# Heat lost in charging a clock line: linear ramp and staircase

A capacitor $C$ is charged from 0 to $V$ through a series resistance $R$. The heat released in $R$ depends on how the source voltage gets to $V$. This guide derives that heat twice, by two different methods, for a linear ramp and for a staircase of equal steps. At each **Predict** mark, cover the text below and write down your own next step first.

## The circuit and the claim

The source voltage is $v_s(t)$, the capacitor voltage is $v_C(t)$, and the current $i(t)$ is positive when it charges the capacitor. $R$ and $C$ are constants, and the source has no resistance beyond what $R$ includes. Before $t=0$ the source is at zero, the capacitor is empty and no current flows.

Two source waveforms are considered.

- **Ramp:** $v_s = Vt/T$ for $0<t<T$, and $v_s=V$ afterwards.
- **Staircase:** $N$ upward jumps of $V/N$ each, with a wait after every jump that is long enough for the current to die out.

Let $\tau = RC$ and $x = T/\tau$. The symbol $E$ denotes the total heat in $R$, including what is released after the source has reached $V$. The claims are

$$E_{\text{ramp}} = CV^2\,\frac{x-1+e^{-x}}{x^2}, \qquad E_N = \frac{CV^2}{2N}.$$

The ramp formula has two limits: $CV^2/2$ as $x\to 0$, and $CV^2/x = (RC/T)\,CV^2$ to leading order as $x\to\infty$.

**Predict.** For a very slow ramp, estimate the current without solving any equation. What heat follows?

The capacitor then follows the source at the rate $V/T$, so the current is close to $CV/T$ for a time $T$. The heat is $R\,(CV/T)^2\,T = (RC/T)\,CV^2$. This estimate gives the slow limit; the derivations below supply the rest of the curve.

## Route 1: follow the voltage across the resistor

### Set up the equation

Let $u = v_s - v_C$ be the voltage across $R$. Then $i = u/R$, and the capacitor obeys $C\,dv_C/dt = u/R$. Subtracting $dv_C/dt$ from $dv_s/dt$ gives

$$\frac{du}{dt} + \frac{u}{\tau} = \frac{dv_s}{dt}.$$

**Predict.** During the ramp the right-hand side is the constant $V/T$. What is $u$ at $t=0$, and towards what value does it tend?

The source voltage is continuous at $t=0$ and so is the capacitor voltage, hence $u(0)=0$. Setting $du/dt=0$ gives the steady value $V\tau/T = V/x$. The solution is

$$u(t) = \frac{V}{x}\left(1-e^{-t/\tau}\right), \qquad 0<t<T.$$

### Do not stop the clock at $T$

**Predict.** At $t=T$ the source has arrived at $V$. Has the capacitor?

It has not: it lags by $u(T) = (V/x)(1-e^{-x})$. From then on $dv_s/dt=0$, and the lag decays:

$$u(t) = \frac{V}{x}\left(1-e^{-x}\right)e^{-(t-T)/\tau}, \qquad t>T.$$

The heat therefore has two parts, $E_a$ during the ramp and $E_b$ after it.

### Integrate the power

The power in the resistor is $u^2/R$. With $\theta=t/\tau$ and $\tau/R=C$, the first part is

$$E_a = \frac{CV^2}{x^2}\int_0^x\left(1-e^{-\theta}\right)^2 d\theta
= \frac{CV^2}{x^2}\left[x - 2\left(1-e^{-x}\right)+\tfrac12\left(1-e^{-2x}\right)\right].$$

The three terms come from expanding the square into $1 - 2e^{-\theta} + e^{-2\theta}$ and integrating each term.

The second part contains the integral of $e^{-2\theta}$ from 0 to infinity, which is $1/2$:

$$E_b = \frac{CV^2}{x^2}\cdot\tfrac12\left(1-e^{-x}\right)^2.$$

**Predict.** The sum contains $e^{-2x}$ twice. What becomes of it?

Write $a=e^{-x}$. The last term of $E_a$ and the whole of $E_b$ combine as

$$\tfrac12(1-a^2)+\tfrac12(1-a)^2 = \tfrac12(1-a)\left[(1+a)+(1-a)\right] = 1-a.$$

The squares cancel. The full bracket is then $x-2(1-a)+(1-a) = x-1+a$, so

$$E_{\text{ramp}} = E_a+E_b = CV^2\,\frac{x-1+e^{-x}}{x^2}.$$

### Check both ends

For small $x$, insert $e^{-x} = 1-x+x^2/2-x^3/6+\dots$ The constant and linear terms cancel, which leaves

$$E_{\text{ramp}} = CV^2\left(\tfrac12-\tfrac{x}{6}+\dots\right).$$

The limit $x\to0$ is the abrupt step, with heat $CV^2/2$.

For large $x$, separate the leading factor:

$$E_{\text{ramp}} = \frac{CV^2}{x}\left[1-\frac{1-e^{-x}}{x}\right].$$

The bracket tends to 1. For finite $x$ it is smaller than 1, so the slow-ramp form $CV^2/x$ lies above the full result.

At what ramp time does the heat pass from the abrupt-step limit to the slow form? The plot shows $E_{\text{ramp}}/(CV^2)$ against $x=T/\tau$ with both limits; in these scaled variables the curve is the same for all $R$, $C$ and $V$. The limits cross at $x=2$, where the full result is 0.284 and lies well below their common value of 1/2, and on either side the curve bends gradually towards one of them.

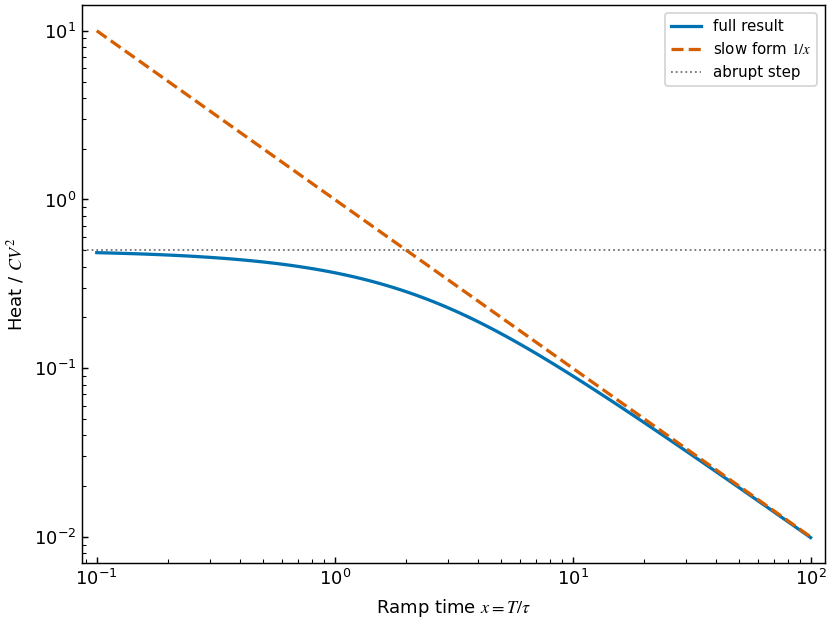

### The staircase

**Predict.** A jump of $V/N$ arrives when the current has died out. Which of $v_s$, $v_C$ and $u$ jump?

The source jumps by $V/N$. The capacitor voltage cannot jump, because $R$ keeps the current finite. So $u$ jumps from 0 to $V/N$ and then decays as $(V/N)e^{-t/\tau}$, with $t$ counted from that jump. The heat of one step is

$$\frac1R\left(\frac VN\right)^2\int_0^\infty e^{-2t/\tau}\,dt = \frac{\tau}{2R}\left(\frac VN\right)^2 = \frac{CV^2}{2N^2}.$$

Every step starts from $u=0$, so all $N$ of them release the same heat. The total is $N$ times this amount:

$$E_N = \frac{CV^2}{2N}.$$

## Route 2: add the heat frequency by frequency

This route does not solve for the current as a function of time. It uses the spectrum of the source's rate of change, $a(t)=dv_s/dt$. For a ramp, $a$ is a rectangular pulse; for a staircase, it is a row of delta functions.

### From the source to the spectrum of the current

The Fourier convention is $A(\omega)=\int_{-\infty}^{\infty} a(t)\,e^{-i\omega t}\,dt$, and likewise $I(\omega)$ for the current. In exponents and in factors such as $i\omega$, the letter $i$ is the imaginary unit. The loop equation is $v_s = R\,i(t) + q(t)/C$, where $q$ is the capacitor charge.

**Predict.** The source stays at $V$ for ever, so $v_s$ has no ordinary Fourier integral. How can the loop equation be changed to avoid this?

Differentiate it once. With $dq/dt=i(t)$,

$$R\,\frac{di(t)}{dt}+\frac{i(t)}{C}=a(t)
\quad\Longrightarrow\quad
I(\omega)=\frac{C\,A(\omega)}{1+i\omega\tau}.$$

### From the spectrum to the heat

Parseval's theorem turns the time integral of $i(t)^2$ into a frequency integral:

$$E = \frac{R}{2\pi}\int_{-\infty}^{\infty}|I|^2\,d\omega
= \frac{RC^2}{2\pi}\int_{-\infty}^{\infty}\frac{|A(\omega)|^2}{1+\omega^2\tau^2}\,d\omega.$$

**Predict.** Which parts of the source's spectrum does the denominator suppress?

It suppresses frequencies well above $1/\tau$. To evaluate the integral for any waveform, write the squared modulus as a double integral:

$$|A(\omega)|^2=\iint a(s)\,a(s')\,e^{-i\omega(s-s')}\,ds\,ds'.$$

The frequency integral can now be done first. The function $e^{-|t|/\tau}/(2\tau)$ has the transform

$$\frac{1}{\tau}\int_0^\infty e^{-t/\tau}\cos(\omega t)\,dt=\frac{1}{1+\omega^2\tau^2}.$$

The inverse transform therefore gives

$$\frac{1}{2\pi}\int_{-\infty}^{\infty}\frac{e^{-i\omega(s-s')}}{1+\omega^2\tau^2}\,d\omega=\frac{e^{-|s-s'|/\tau}}{2\tau}.$$

Since $RC^2/(2\tau)=C/2$, the heat becomes

$$E=\frac C2\iint a(s)\,a(s')\,e^{-|s-s'|/\tau}\,ds\,ds'.$$

Each pair of voltage increments contributes according to its separation in time. Two increments of the same sign add less heat through their mutual term the further apart they are.

### Insert the ramp

Here $a=V/T$ between 0 and $T$, and zero elsewhere.

**Predict.** The integrand depends on the separation $|s-s'|$ alone. How can the double integral be reduced to a single one?

In the square of side $T$, separations between $\theta$ and $\theta+d\theta$ cover the area $2(T-\theta)\,d\theta$. With $\theta=Ty$,

$$E_{\text{ramp}}=\frac{C}{2}\,\frac{V^2}{T^2}\int_0^T 2(T-\theta)\,e^{-\theta/\tau}\,d\theta
= CV^2\int_0^1(1-y)\,e^{-xy}\,dy.$$

Integration by parts gives

$$\int_0^1(1-y)\,e^{-xy}\,dy=\frac1x-\frac1x\int_0^1e^{-xy}\,dy=\frac1x-\frac{1-e^{-x}}{x^2}=\frac{x-1+e^{-x}}{x^2}.$$

This is the ramp formula again. The form with the integral also shows a trend: for every $y$ between 0 and 1 the integrand falls as $x$ grows. At fixed $R$, $C$ and $V$, a longer ramp therefore releases less heat.

### Insert the staircase

Let the jumps occur at times $t_1,\dots,t_N$, so that $a(t)=(V/N)\sum_k\delta(t-t_k)$. The double integral becomes a double sum:

$$E=\frac{CV^2}{2N^2}\sum_{j=1}^{N}\sum_{k=1}^{N}e^{-|t_j-t_k|/\tau}.$$

**Predict.** Which terms survive when every wait is much longer than $\tau$?

The $N$ terms with $j=k$ each equal 1, and the others tend to zero. The sum tends to $N$, and $E_N=CV^2/(2N)$ follows.

The double sum also covers waits that are too short. For equal spacing $\delta$ and $p=e^{-\delta/\tau}$, there are $2(N-m)$ ordered pairs that lie $m$ spacings apart, so

$$E=\frac{CV^2}{2N^2}\left[N+2\sum_{m=1}^{N-1}(N-m)\,p^m\right].$$

All the added terms are positive. An unsettled staircase with $N>1$ therefore releases more heat than $CV^2/(2N)$. As $p\to1$ the bracket tends to $N^2$, and the heat returns to that of a single step.

## Worked case: a Cu clock line

Take a Cu clock line with a capacitance of 1 pF, clocked at 100 MHz. The model places all the capacitance behind one resistance. The swing is an assumed 0.8 V, and driver and line together have an assumed resistance of 200 Ω. The cycle is assumed to have four equal parts: rise, hold high, fall, hold low. The results below belong to this model.

**Predict.** Which time is $T$: the clock period or a part of it?

It is the rise alone, a quarter of the period: $T=$ 2.50 ns. The time constant is $\tau=$ 0.200 ns, which gives $x=$ 12.5.

| Way of charging | Heat per rise (fJ) |
|---|---|
| One abrupt step, $CV^2/2$ | 320 |
| Linear ramp, full formula | 47.1 |
| Linear ramp, slow form $CV^2/x$ | 51.2 |
| Four steps, fully settled | 80.0 |
| Four steps spaced by $T/4$ | 85.4 |

The slow form is too high by 8.70 % of the full result. Of the ramp's heat, 4.35 % is released after the source has reached $V$. Spacing the four steps by $T/4$ raises their heat by 6.79 % over the settled value.

**Predict.** How many settled steps would match the ramp?

Setting $CV^2/(2N)$ equal to the ramp's heat gives $N=$ 6.79, so seven whole steps are needed to do at least as well. If seven steps were spaced by $T/7$, a fraction 0.168 of each jump would remain when the next one arrived. The settled formula would then not apply.

For the fall, replace $u$ by $-u$ throughout Route 1. The heat depends on $u^2$, so a fall that starts from rest releases the same heat as the rise. At the end of the high hold, the remaining voltage across $R$ is 2.98 × 10⁻⁷ of the swing, and the model sets it to zero. The mean dissipated power is then $2fE_{\text{ramp}}=$ 9.42 μW, where $f$ is the clock frequency.

## What each route assumes

**Both routes** take $R$ and $C$ as constant and lumped, with a prescribed source voltage. Both start from rest and count heat until the current has died out. The formula $CV^2/(2N)$ needs the further premise that each step settles before the next.

**Route 1** needs a source waveform for which the equation for $u$ can be solved piece by piece. It uses the continuity of $v_C$ to join the pieces. In return it shows when the heat is released, through $E_a$ and $E_b$.

**Route 2** needs a linear circuit whose elements do not change with time, because it assigns one response to each frequency. It also needs a current that is square-integrable, as Parseval's theorem requires. The order of integration may be exchanged because the total of $|a|$ over time is finite and $1/(1+\omega^2\tau^2)$ is integrable. In return it gives one expression for ramps, settled staircases and unsettled staircases.

## Test yourself

**1. Find the staircase heat from energy conservation alone.**

At level $kV/N$ the source delivers the charge $CV/N$, so its total work is

$$\sum_{k=1}^{N}\frac{kV}{N}\,\frac{CV}{N}=\frac{CV^2}{2}\left(1+\frac1N\right).$$

The capacitor stores $CV^2/2$. The difference, $CV^2/(2N)$, is heat. $R$ does not enter, so this argument also covers a resistance that varies with voltage, provided each step settles.

**2. Does doubling the ramp time halve the heat?**

Not quite. The product $x\,E_{\text{ramp}}/(CV^2)$ equals $1-\int_0^1e^{-xy}\,dy$, which grows with $x$. Doubling $x$ therefore leaves more than half of the heat. In the worked case the remaining fraction is 0.522.

**3. What does the source get back during the fall?**

The capacitor gives up $CV^2/2$, and the resistor turns $E_{\text{ramp}}$ of it into heat. The source receives the rest, $CV^2/2-E_{\text{ramp}}$, which is 273 fJ in the worked case. Over a full cycle the source supplies a net $2E_{\text{ramp}}$.